# Largest solder volume before neighbouring joints touch

A component hangs on an array of molten solder joints between equal round pads. The volume at which nearest joints meet follows from three steps: find the shape of a joint that carries no load, find its volume, and set its greatest width equal to the pitch.

## Premises and conventions

1. Each joint connects two coaxial circular pads of radius $a$, one on the substrate and one on the component. The pads are parallel and a distance $h>0$ apart.
2. The solder is fully molten and at rest. It covers both pads, and its free surface ends at the pad rims.
3. Nearest joint axes are a distance $p$ apart (the pitch), with $p>2a$.
4. All joints are identical. $V$ is the molten volume of one joint.
5. Gravity is left out, for the solder and for the component, and no other external force acts. This is the meaning of "unloaded". The component can move vertically, so $h$ adjusts until the forces balance.
6. The surface tension $\gamma$ is uniform, and so is the pressure of the surrounding gas.
7. Each joint is axisymmetric, with a smooth profile $r(z)>0$. The height $z$ is measured from the plane midway between the pads, so the pads lie at $z=\pm h/2$.
8. Two molten joints that come into contact count as bridged.

A prime denotes $d/dz$. The symbol $\Delta P$ is the pressure in the solder minus the pressure of the gas. Without gravity, $\Delta P$ has the same value throughout a joint.

## Step 1: the force balance

Cut all joints with a horizontal plane at height $z$, and consider everything above the cut: the component and the upper parts of the joints. The uniform gas pressure gives no net force on a closed surface, so it suffices to count the excess pressure $\Delta P$ on the cut areas.

Two vertical forces act at each cut:

- The solder below pushes upward with the force $\pi r^2\,\Delta P$.
- The free surface pulls along its meridian with the force $\gamma$ per unit length of the rim $2\pi r$. The meridian makes an angle with the vertical whose cosine is $1/\sqrt{1+r'^2}$, so the downward pull is $2\pi r\gamma/\sqrt{1+r'^2}$.

The total force is zero. Since the joints are identical, the force at each joint is zero as well:

$$
\pi r^2\,\Delta P=\frac{2\pi r\gamma}{\sqrt{1+r'^2}} .
$$

The right side is positive, so $\Delta P>0$, and a positive length can be defined by

$$
R=\frac{2\gamma}{\Delta P}.
$$

Dividing the force balance by $2\pi r^2\gamma$ gives

$$
\frac{1}{r\sqrt{1+r'^2}}=\frac{1}{R}. \tag{1}
$$

## Step 2: the profile is part of a sphere

The Young–Laplace law relates the pressure difference to the two principal curvatures of the surface. With curvature counted positive for a surface that bulges outward, it reads

$$
\frac{1}{r\sqrt{1+r'^2}}-\frac{r''}{(1+r'^2)^{3/2}}=\frac{\Delta P}{\gamma}=\frac{2}{R}. \tag{2}
$$

By (1), the first term in (2) equals $1/R$. The second term must supply the other $1/R$, so the two curvatures are equal:

$$
-\frac{r''}{(1+r'^2)^{3/2}}=\frac{1}{r\sqrt{1+r'^2}} .
$$

Multiplication by $r(1+r'^2)^{3/2}$ turns this into

$$
r\,r''+r'^2+1=0 .
$$

Since $(r^2)''=2(r'^2+r\,r'')$, the equation is equivalent to

$$
(r^2)''=-2 .
$$

Two integrations give $r^2=-z^2+c_1z+c_2$ with constants $c_1$ and $c_2$. The rim conditions $r(h/2)=r(-h/2)=a$ fix both. Their difference gives $c_1h=0$, hence $c_1=0$. Either one then gives $c_2=a^2+h^2/4$. The profile is therefore

$$
r^2=a^2+\frac{h^2}{4}-z^2. \tag{3}
$$

To identify $c_2$, differentiate (3), which gives $r\,r'=-z$. Then

$$
r^2(1+r'^2)=r^2+z^2=c_2 ,
$$

while (1) says that the left side equals $R^2$. Thus

$$
R^2=a^2+\frac{h^2}{4}. \tag{4}
$$

The free surface is the part of a sphere of radius $R$ between the two pads. Its centre lies on the joint axis, midway between the pads. The greatest width of the joint is at the equator $z=0$ and equals

$$
D=2R=\sqrt{4a^2+h^2}. \tag{5}
$$

## Step 3: the volume of the joint

A horizontal slice of thickness $dz$ has the volume $\pi r^2\,dz$. With (3),

$$
V=\pi\int_{-h/2}^{h/2}\left(a^2+\frac{h^2}{4}-z^2\right)dz
=\pi\left(a^2h+\frac{h^3}{4}-\frac{h^3}{12}\right).
$$

Collecting the cubic terms gives

$$
V=\frac{\pi h}{6}\left(6a^2+h^2\right). \tag{6}
$$

## Step 4: the condition for contact

Each joint lies inside a ball of radius $R$ about its centre. All centres are at the same height, and nearest centres are $p$ apart. Three cases follow:

- If $D<p$, the balls are separate, and so are the joints.
- If $D=p$, nearest balls share one point, midway between their centres. It lies at $z=0$ on the free surfaces of both joints, so the joints touch at their equators.
- If $D>p$, that midpoint is closer than $R$ to both centres. It would lie inside both joints, so they cannot exist as separate bodies.

Setting $D=p$ in (5) gives the pad separation at first contact:

$$
h_t=\sqrt{p^2-4a^2}. \tag{7}
$$

The premise $p>2a$ makes this a positive length. Inserting (7) into (6), the bracket becomes $6a^2+p^2-4a^2=p^2+2a^2$, and the volume per joint at contact is

$$
\boxed{V_t=\frac{\pi}{6}\sqrt{p^2-4a^2}\,\left(p^2+2a^2\right)} \tag{8}
$$

The surface tension has cancelled. It sets the pressure in the joint through $\Delta P=2\gamma/R$, but it does not enter the limiting volume.

## Step 5: more solder gives bridging

It remains to show that $V_t$ separates the safe volumes from the bridged ones. At fixed pad radius, (6) gives

$$
\frac{dV}{dh}=\pi\left(a^2+\frac{h^2}{2}\right)>0 .
$$

The volume rises steadily from zero as $h$ increases from zero, so each volume belongs to one value of $h$. By (5), the width $D$ also rises with $h$. A larger volume therefore means a wider joint:

- $V<V_t$ gives $D<p$, and the joints are separate.
- $V=V_t$ gives $D=p$, and nearest joints touch.
- $V>V_t$ would require $D>p$, which separate joints cannot satisfy. The array bridges.

## Two consequences for design

**Pad size.** Differentiating (8) at fixed pitch gives

$$
\frac{\partial V_t}{\partial a}
=\frac{\pi}{6}\left[-\frac{4a(p^2+2a^2)}{h_t}+4a\,h_t\right]
=\frac{2\pi a}{3h_t}\left(h_t^2-p^2-2a^2\right)
=-\frac{4\pi a^3}{h_t}.
$$

The derivative is negative, so larger pads lower the limiting volume. In the limit $a\to0$, the limit becomes the volume $\pi p^3/6$ of a full sphere of diameter $p$.

**Clearance.** Let $g$ be a required gap between neighbouring equators, with $0\le g<p-2a$. The greatest permitted width is then $D=p-g$. The steps that led from (5) to (8) apply with $p-g$ in place of $p$, and the largest permitted volume is

$$
V_g=\frac{\pi}{6}\sqrt{(p-g)^2-4a^2}\,\left[(p-g)^2+2a^2\right]. \tag{9}
$$

## Numerical illustration: Au-Sn bumps of a photonic array

The bumps have a pitch of 250 µm. The pad radius is assumed to be 75 µm. Two further cases are compared with the contact limit: an assumed clearance of 30 µm, and an assumed overfill of 5 % above $V_t$. The bumps are treated as molten and unloaded, as in the premises. Since (8) contains no material property, the dimensions suffice.

For the contact limit, (7) gives $h_t$ and (8) gives $V_t$. For the clearance, (9) gives the volume. For the overfill, (6) is solved for $h$ at the increased volume, and (5) gives the width that a separate joint would need.

| Case | Volume per joint (µm³) | Pad separation (µm) | Equatorial width (µm) |
|---|---|---|---|
| Required clearance | 5.03 × 10⁶ | 161 | 220 |
| First contact | 7.72 × 10⁶ | 200 | 250 |
| Overfill, if separate | 8.11 × 10⁶ | 205 | 254 |

The limiting volume of this model array is 7.72 × 10⁶ µm³ per joint. Keeping the clearance lowers the permitted volume by 34.9 %. The overfilled joints would each need a width 3.8 µm greater than the pitch, so they bridge.

How strongly does the choice of pad radius affect the largest permitted volume? The plot shows $V_t$ from (8) and $V_g$ from (9) against $a$, with the pitch held at 250 µm and the clearance in $V_g$ at 30 µm. Both limits are nearly flat for small pads and fall ever more steeply as the pads grow, and the limit with clearance stays below the contact limit throughout.

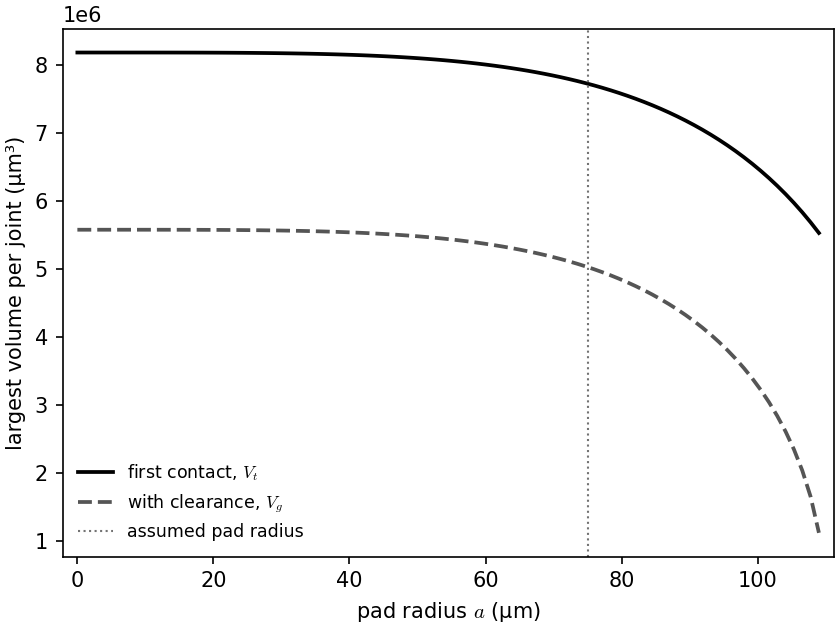

